## Transformed spin operator and pseudospin in the two-band Dirac model

### Premises and conventions

Electrons near one L point of bismuth are represented by a model with a conduction pair and a valence pair of states, separated by a gap $E_g=2\Delta>0$. The momentum $\boldsymbol p=\hbar\boldsymbol k$ is measured from the L point. No external field is present, so $\boldsymbol p$ is a number and every operator below is a 4×4 matrix at fixed $\boldsymbol p$. The dispersion is taken as isotropic with one velocity $v$, and energy is counted from midgap:

$$
H=\Delta\,\beta+v\,\boldsymbol\alpha\cdot\boldsymbol p,\qquad \beta=\rho_z\otimes 1,\qquad \boldsymbol\alpha=\rho_x\otimes\boldsymbol\sigma .
$$

The Pauli matrices $\rho_i$ act on the band index (conduction first) and $\sigma_i$ act within each pair. The spin of the model is $(\hbar/2)\boldsymbol\Sigma$ with

$$
\boldsymbol\Sigma=1\otimes\boldsymbol\sigma .
$$

This form of the spin operator is a premise: it has the same matrix in both pairs and no elements between them.

For $\boldsymbol p\neq0$ let $p=|\boldsymbol p|$, $\boldsymbol n=\boldsymbol p/p$, $\sigma_n=\boldsymbol n\cdot\boldsymbol\sigma$ and $\alpha_n=\boldsymbol n\cdot\boldsymbol\alpha$. A matrix is called even if it is block-diagonal in the band index, and odd if it has elements between the pairs alone.

### How an operator is transformed

Let new state vectors be $\psi'=e^{-S}\psi$ with $S^\dagger=-S$, so that the transformation is unitary. Matrix elements are preserved if each operator becomes $O'=e^{-S}Oe^{S}$. Define $O(\lambda)=e^{-\lambda S}Oe^{\lambda S}$. Differentiation gives

$$
\frac{dO(\lambda)}{d\lambda}=-SO(\lambda)+O(\lambda)S=[O(\lambda),S].
$$

Repeating the derivative and summing the Taylor series about $\lambda=0$ at $\lambda=1$ yields

$$
O'=O+[O,S]+\tfrac12[[O,S],S]+\cdots .
$$

The series converges because the matrices are finite. The same $S$ must be used for the Hamiltonian and for the spin.

### The generator that separates the bands

The matrices obey $\beta^2=\alpha_n^2=1$ and $\beta\alpha_n=-\alpha_n\beta$. Hence $A=\beta\alpha_n$ satisfies

$$
A^2=\beta\alpha_n\beta\alpha_n=-1,\qquad A^\dagger=\alpha_n\beta=-A .
$$

It also anticommutes with both $\beta$ and $\alpha_n$, and therefore with $H$. Choose the odd generator

$$
S=-\frac{\theta}{2}\,\beta\alpha_n,\qquad \tan\theta=\frac{vp}{\Delta},\qquad 0<\theta<\frac{\pi}{2}.
$$

Since $S$ anticommutes with $H$, $e^{-S}H=He^{S}$. Since $A^2=-1$, $e^{2S}=\cos\theta-\beta\alpha_n\sin\theta$. Thus

$$
\begin{aligned}
H'&=He^{2S}\\
&=(\Delta\beta+vp\,\alpha_n)(\cos\theta-\beta\alpha_n\sin\theta)\\
&=\beta(\Delta\cos\theta+vp\sin\theta)+\alpha_n(vp\cos\theta-\Delta\sin\theta).
\end{aligned}
$$

The last line uses $\beta^2=1$ and $\alpha_n\beta\alpha_n=-\beta$. The odd term vanishes by the choice of $\theta$. With

$$
E=\sqrt{\Delta^2+v^2p^2},\qquad \cos\theta=\frac{\Delta}{E},\qquad \sin\theta=\frac{vp}{E},
$$

the result is $H'=\beta E$. The upper two components of $\psi'$ now describe the conduction band at energy $+E$.

**Pseudospin** is defined as the set of matrices $\boldsymbol\sigma$ acting on these two components. This definition includes the choice of $S$ above, with no further rotation inside the degenerate pair.

### The transformed spin

Split $\boldsymbol\Sigma$ into parts along and across $\boldsymbol n$.

**Longitudinal part.** $\Sigma_n=1\otimes\sigma_n$ commutes with $\beta$ and with $\alpha_n=\rho_x\otimes\sigma_n$, hence with $S$. Therefore $\Sigma_n'=\Sigma_n$.

**Transverse part.** For a unit vector $\boldsymbol e\perp\boldsymbol n$, $\sigma_e=\boldsymbol e\cdot\boldsymbol\sigma$ anticommutes with $\sigma_n$. So $\Sigma_e$ commutes with $\beta$, anticommutes with $\alpha_n$, and anticommutes with $S$. It follows that

$$
\Sigma_e'=e^{-S}\Sigma_e e^{S}=\Sigma_e e^{2S}=\Sigma_e\cos\theta-\Sigma_e\beta\alpha_n\sin\theta .
$$

The first term is even and the second is odd.

Let $\boldsymbol M$ be the conduction block of $\boldsymbol\Sigma'$, and put $g=\cos\theta=\Delta/E$. Collecting both parts,

$$
\boldsymbol M=g\,(\boldsymbol\sigma-\boldsymbol n\sigma_n)+\boldsymbol n\sigma_n
=g\,\boldsymbol\sigma+(1-g)\,\boldsymbol n\sigma_n .
$$

Because $E^2-\Delta^2=v^2p^2$,

$$
\frac{1-g}{p^2}=\frac{E-\Delta}{Ep^2}=\frac{v^2}{E(E+\Delta)} .
$$

With $\Delta=E_g/2$ this gives

$$
\boxed{\;\boldsymbol M=\frac{E_g}{2E}\,\boldsymbol\sigma+\frac{v^2\,\boldsymbol p\,(\boldsymbol p\cdot\boldsymbol\sigma)}{E\,(E+E_g/2)}\;}
$$

The projected spin is $(\hbar/2)\boldsymbol M$.

### Difference from pseudospin

Subtracting the pseudospin matrices leaves a purely transverse difference:

$$
\boldsymbol M-\boldsymbol\sigma=-\left(1-\frac{E_g}{2E}\right)(\boldsymbol\sigma-\boldsymbol n\sigma_n).
$$

To second order in $p$, $1-g=v^2p^2/(2\Delta^2)=2v^2p^2/E_g^2$, so

$$
\boldsymbol M-\boldsymbol\sigma\simeq-\frac{2v^2}{E_g^2}\left[p^2\boldsymbol\sigma-\boldsymbol p(\boldsymbol p\cdot\boldsymbol\sigma)\right].
$$

The commutator series gives the same term. The first commutator $[\boldsymbol\Sigma,S]$ is odd and drops out of the conduction block, while

$$
\tfrac12[[\boldsymbol\Sigma,S],S]=-\frac{\theta^2}{2}(\boldsymbol\Sigma-\boldsymbol n\Sigma_n),\qquad \theta\simeq\frac{vp}{\Delta}.
$$

The difference cannot be removed by another choice of basis in the conduction pair. A unitary change of that basis preserves eigenvalues, and $\boldsymbol e\cdot\boldsymbol M=g\sigma_e$ has eigenvalues $\pm g$, whereas a pseudospin component has eigenvalues $\pm1$.

### Commutation relations

Take a right-handed orthonormal triad $(\boldsymbol e_1,\boldsymbol e_2,\boldsymbol n)$. Then $M_1=g\sigma_1$, $M_2=g\sigma_2$, $M_n=\sigma_n$, and

$$
[M_1,M_2]=2ig^2M_n,\qquad [M_2,M_n]=2iM_1,\qquad [M_n,M_1]=2iM_2 .
$$

The first relation differs from the spin relation by the factor $g^2$. The commutators are still linear combinations of the $M_i$, but with altered coefficients. In Cartesian components, by bilinearity and antisymmetry,

$$
[M_i,M_j]=2i\sum_k\epsilon_{ijk}\left[M_k-(1-g^2)\,n_k\sigma_n\right].
$$

The missing part lies in the discarded odd elements. Since $\beta\alpha_n$ has the conduction–valence block $\sigma_n$, the corresponding block of $\Sigma_e'$ is $Q_e=-\sin\theta\,\sigma_e\sigma_n$. The conduction block of $[\Sigma_1',\Sigma_2']$ contains, besides $[M_1,M_2]$, the term

$$
Q_1Q_2^\dagger-Q_2Q_1^\dagger=\sin^2\theta\,(\sigma_1\sigma_2-\sigma_2\sigma_1)=2i\sin^2\theta\,\sigma_n .
$$

Adding $2i\cos^2\theta\,\sigma_n$ restores $2i\sigma_n$. The full transformed spin thus obeys the spin algebra, as a unitary transformation requires, and the projection changes it.

### Numerical illustration: a model L-point electron

For the bismuth L-point model, assume a gap $E_g$ of 15 meV and a velocity $v$ of 8 × 10⁵ m/s. Consider a conduction electron at an energy $\varepsilon$ of 25 meV above the band edge, with $\boldsymbol p$ along $z$ and its pseudospin in the $xz$ plane at 60° to $\boldsymbol p$.

The energy from midgap is $E=E_g/2+\varepsilon$, or 32.5 meV. The wavenumber follows from $E^2-\Delta^2=\varepsilon(\varepsilon+E_g)$:

$$
k=\frac{\sqrt{\varepsilon(\varepsilon+E_g)}}{\hbar v},
$$

which is 0.0601 nm⁻¹. The transverse factor $g=E_g/(2E)$ is 0.231.

Let $\boldsymbol u=(\sin\varphi,0,\cos\varphi)$ be the pseudospin direction. Because $\langle\boldsymbol\sigma\rangle=\boldsymbol u$, the spin expectation value in units of $\hbar/2$ is

$$
\langle\boldsymbol M\rangle=(g\sin\varphi,\,0,\,\cos\varphi).
$$

Its components are 0.200 along $x$ and 0.500 along $z$. Its length $\sqrt{g^2\sin^2\varphi+\cos^2\varphi}$ is 0.538, and its angle to $\boldsymbol p$, $\arctan(g\tan\varphi)$, is 21.8°. The spin is therefore shorter than the unit pseudospin vector and turned towards the momentum.

The second-order formula cannot replace the closed form here. The ratio $vp/\Delta$ is 4.22, and the binomial series of $g=[1+(vp/\Delta)^2]^{-1/2}$ in powers of $p$ diverges when this ratio exceeds 1. Truncation after $p^2$ would give a transverse factor of −7.89, outside the interval from $-1$ to $1$ that contains the eigenvalues of any projected component of $\boldsymbol\Sigma$. The closed form gives 0.231 for this factor.

The transverse factor $g$ is plotted against $vp/\Delta$, the only parameter it depends on, in the closed form and truncated after $p^2$. The two curves agree at small $vp/\Delta$ and separate as the ratio grows. The closed form stays positive, while the truncated one changes sign beyond the convergence limit and falls to $-1$ at $vp/\Delta=2$.

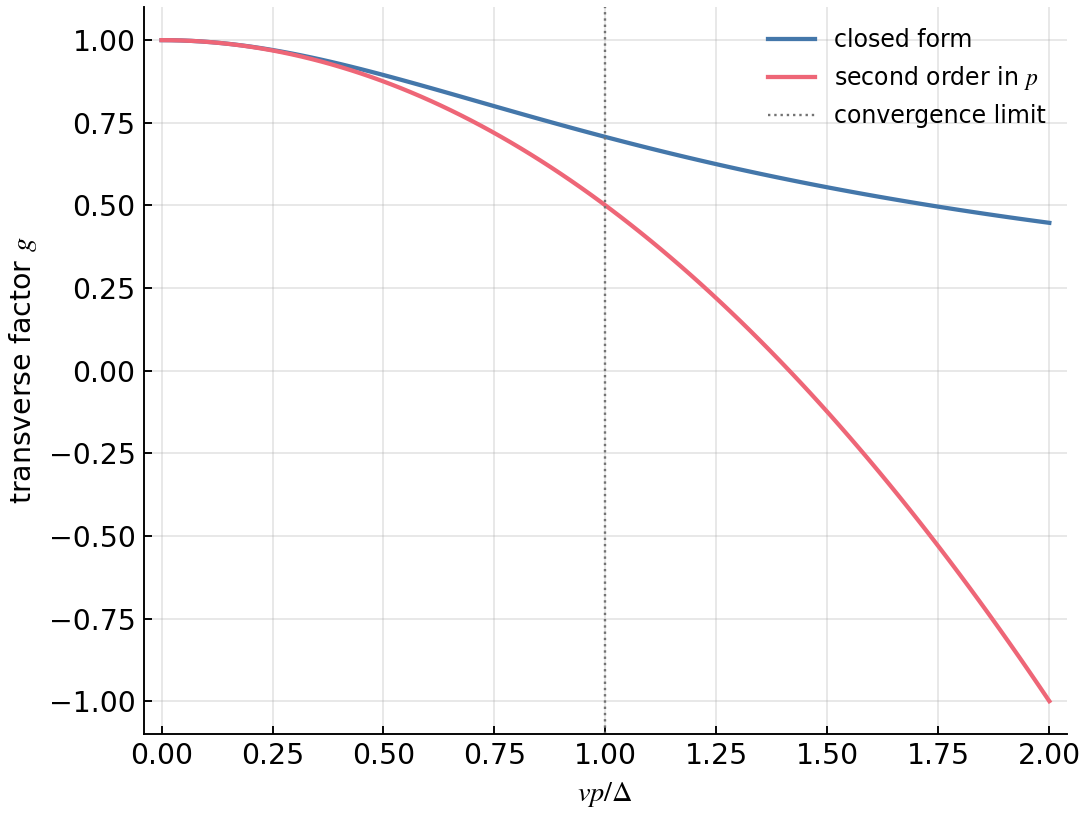

